# Heating by a surface spot: disc and Gaussian beams on a half-space

A half-space $z>0$ has constant, isotropic thermal conductivity $k$. Heat enters through the plane $z=0$ with an axisymmetric flux $q(r)$, positive into the solid, and carries the total power $P$. Elsewhere the surface is insulated. The state is steady, and $\theta=T-T_0$ is the rise above the temperature $T_0$ far from the spot. The Hankel transform and its inverse are

$$\tilde f(\lambda)=\int_0^\infty f(r)J_0(\lambda r)\,r\,dr,\qquad f(r)=\int_0^\infty \tilde f(\lambda)J_0(\lambda r)\,\lambda\,d\lambda .$$

A thermal resistance $R$ is a stated temperature rise (central or averaged) divided by $P$.

## Problem 1: From flux to surface temperature

Find the transform of the surface temperature for any flux $q(r)$ confined to a spot. Then let the spot shrink to a point.

**Solution.** The rise obeys Laplace's equation,

$$\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial\theta}{\partial r}\right)+\frac{\partial^2\theta}{\partial z^2}=0 .$$

Multiply by $rJ_0(\lambda r)$ and integrate over $r$. Two integrations by parts move the radial operator onto $J_0(\lambda r)$, where it gives the factor $-\lambda^2$. The boundary terms vanish because $\theta$ falls as the inverse distance from the spot. Hence

$$\frac{d^2\tilde\theta}{dz^2}=\lambda^2\tilde\theta .$$

The solution that decays with depth is $\tilde\theta(\lambda,z)=A(\lambda)e^{-\lambda z}$. The surface condition $-k\,\partial\theta/\partial z=q$ gives $k\lambda A=\tilde q$, so

$$\tilde\theta(\lambda,0)=\frac{\tilde q(\lambda)}{k\lambda},\qquad \theta(r,0)=\frac1k\int_0^\infty\tilde q(\lambda)J_0(\lambda r)\,d\lambda .$$

For a spot shrinking to a point at fixed $P$, $J_0(\lambda r)\to1$ across the spot and $\tilde q\to P/(2\pi)$. At depth $z$ this yields

$$\theta=\frac{P}{2\pi k}\int_0^\infty e^{-\lambda z}J_0(\lambda r)\,d\lambda=\frac{P}{2\pi k\sqrt{r^2+z^2}} .$$

## Problem 2: Centre of an isoflux disc

The flux is $q_0=P/(\pi a^2)$ for $r<a$ and zero outside. Find the resistance based on the central temperature.

**Solution.** Since $\frac{d}{dx}[xJ_1(x)]=xJ_0(x)$,

$$\tilde q=q_0\int_0^a J_0(\lambda r)\,r\,dr=\frac{q_0a}{\lambda}J_1(\lambda a)=\frac{P}{\pi a\lambda}J_1(\lambda a).$$

At $r=0$, with $x=\lambda a$,

$$\theta(0,0)=\frac{P}{\pi ka}\int_0^\infty\frac{J_1(x)}{x}\,dx .$$

The recurrence $J_1/x=J_0-J_1'$ settles the integral: $\int_0^\infty J_0\,dx=1$, and $J_1$ vanishes at both ends. The integral is therefore 1, and

$$R_{\text{centre}}=\frac{1}{\pi ka}.$$

Real space gives the same result. A ring of radius $r$ carries the power $2\pi r q_0\,dr$ and, by the point-source formula, heats the centre by $q_0\,dr/k$. The sum over rings is $q_0a/k=P/(\pi ka)$.

## Problem 3: Mean temperature of the disc

Find the resistance based on the area average over the heated disc.

**Solution.** Let a weight $g(r)$ be normalised by $2\pi\int_0^\infty g\,r\,dr=1$. Inserting the result of Problem 1 gives

$$\langle\theta\rangle=2\pi\int_0^\infty g\,\theta(r,0)\,r\,dr=\frac{2\pi}{k}\int_0^\infty\tilde q(\lambda)\,\tilde g(\lambda)\,d\lambda .$$

For the area average, $g=q/P$, so $\tilde g=\tilde q/P$ and

$$\langle\theta\rangle=\frac{2P}{\pi ka}\int_0^\infty\frac{J_1(x)^2}{x^2}\,dx .$$

Neumann's product formula turns the square into a single Bessel function:

$$J_1(x)^2=\frac2\pi\int_0^{\pi/2}J_2(2x\cos\varphi)\,d\varphi .$$

The remaining integral over $x$ follows from

$$\frac{d}{du}\frac{J_2(u)}{u}=\frac{J_1(u)}{u}-\frac{3J_2(u)}{u^2}.$$

As $J_2/u$ vanishes at both ends, $\int_0^\infty J_2/u^2\,du=\frac13\int_0^\infty J_1/u\,du=\frac13$. The substitution $u=2x\cos\varphi$ contributes a factor $2\cos\varphi$, so

$$\int_0^\infty\frac{J_1(x)^2}{x^2}\,dx=\frac2\pi\int_0^{\pi/2}\frac{2\cos\varphi}{3}\,d\varphi=\frac{4}{3\pi},\qquad R_{\text{mean}}=\frac{8}{3\pi^2ka}.$$

The mean rise is thus $8/(3\pi)$, or 0.849, of the central rise.

## Problem 4: Gaussian spot and Gaussian probe

A beam deposits

$$q(r)=\frac{2P}{\pi w^2}e^{-2r^2/w^2},$$

where $w$ is the radius at which the flux has fallen to $1/e^2$ of its peak. Find the peak rise and the average seen by a coaxial Gaussian probe of $1/e^2$ radius $w_p$. The probe deposits no heat.

**Solution.** Expanding $J_0$ in its power series and integrating term by term gives

$$\int_0^\infty e^{-2r^2/w^2}J_0(\lambda r)\,r\,dr=\frac{w^2}{4}e^{-\lambda^2w^2/8},\qquad \tilde q=\frac{P}{2\pi}e^{-\lambda^2w^2/8}.$$

The peak is at $r=0$:

$$\theta_0=\frac{P}{2\pi k}\int_0^\infty e^{-\lambda^2w^2/8}\,d\lambda=\frac{P}{\sqrt{2\pi}\,kw}.$$

The normalised probe weight has the transform $\tilde g=e^{-\lambda^2w_p^2/8}/(2\pi)$. The averaging formula of Problem 3 then gives

$$\langle\theta\rangle=\frac{P}{2\pi k}\int_0^\infty e^{-\lambda^2(w^2+w_p^2)/8}\,d\lambda=\frac{P}{k\sqrt{2\pi(w^2+w_p^2)}} .$$

For equal radii, $w_p=w$,

$$\langle\theta\rangle=\frac{P}{2\sqrt\pi\,kw}=\frac{\theta_0}{\sqrt2}.$$

An equal probe therefore reads 0.707 of the peak rise. To recover the peak, multiply its reading by $\sqrt2$.

## Problem 5: A plate in place of the half-space

Replace the half-space by a laterally unbounded plate of thickness $d$ whose back face is held at $T_0$. Bound the change in the Gaussian peak.

**Solution.** The solution of $\tilde\theta''=\lambda^2\tilde\theta$ that vanishes at $z=d$ is proportional to $\sinh[\lambda(d-z)]$. Matching the surface flux gives

$$\tilde\theta(\lambda,0)=\frac{\tilde q(\lambda)}{k\lambda}\tanh(\lambda d).$$

The plate peak lies below the half-space peak by

$$\delta=\frac{P}{2\pi k}\int_0^\infty[1-\tanh(\lambda d)]\,e^{-\lambda^2w^2/8}\,d\lambda .$$

The integrand is positive, and the Gaussian factor is below 1 for $\lambda>0$. Because $\int_0^\infty(1-\tanh u)\,du=\ln2$,

$$0<\delta<\frac{P\ln2}{2\pi kd},\qquad \frac{\delta}{\theta_0}<\frac{\ln2}{\sqrt{2\pi}}\,\frac{w}{d}.$$

The relative bound depends on the ratio of spot radius to thickness, and $k$ cancels.

How close does the bound come to the actual lowering of the peak? The full integral for $\delta/\theta_0$ and its upper bound, plotted against $d/w$, merge for thick plates; at $d=w$ they are 25.8 % and 27.7 %. For thin plates the bound rises above 1 and says nothing useful, while the full result stays below 1.

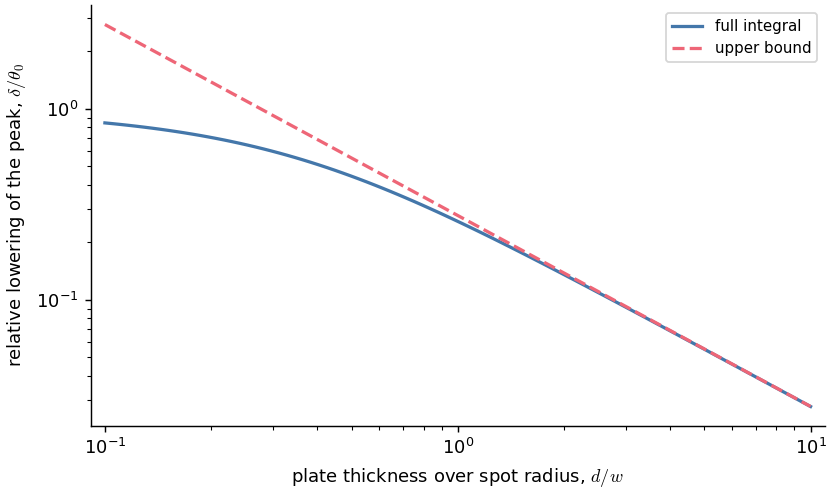

## Problem 6: Laser spot on a germanium window

A germanium window of thickness 3 mm absorbs 50 mW from a Gaussian laser spot with $w=$ 20 μm. All of this power is released at the front surface. The window is modelled as the plate of Problem 5, with constant $k=$ 58 W/(m K) (compiled value, Ioffe Institute).

1. Find the peak rise and the reading of an equal Gaussian probe in the half-space limit.
2. Compare them with an isoflux disc of radius $a=w$ and the same power.
3. Bound the effect of the finite thickness on the peak.
4. Find the absorbed power that keeps the peak rise within 10 K.

**Solution.** Parts 1 and 2 follow from the four resistances, each multiplied by the absorbed power:

| Heat source and temperature | Resistance | Value (K/W) | Rise (K) |
|---|---|---|---|
| Gaussian, peak | $1/(\sqrt{2\pi}\,kw)$ | 344 | 17.2 |
| Gaussian, equal probe | $1/(2\sqrt\pi\,kw)$ | 243 | 12.2 |
| Disc, centre | $1/(\pi ka)$ | 274 | 13.7 |
| Disc, area mean | $8/(3\pi^2ka)$ | 233 | 11.6 |

With $a=w$, the Gaussian peak exceeds the disc centre by the factor $\sqrt{\pi/2}$, or 1.25. The choice of source shape and of temperature average must therefore accompany any quoted spot resistance.

For part 3, the bound of Problem 5 gives $\delta<$ 0.0317 K, which is 0.18 % of the half-space peak. In this plate model, the spot radius rather than the window thickness sets the peak rise to within that margin.

For part 4, inverting the peak formula gives

$$P_{\max}=\sqrt{2\pi}\,kw\,\theta_{\max},$$

which evaluates to 29.1 mW of absorbed power. Since $\delta>0$, the plate stays below the permitted rise at this power. At fixed permitted rise, doubling the spot radius doubles the power allowed by this formula.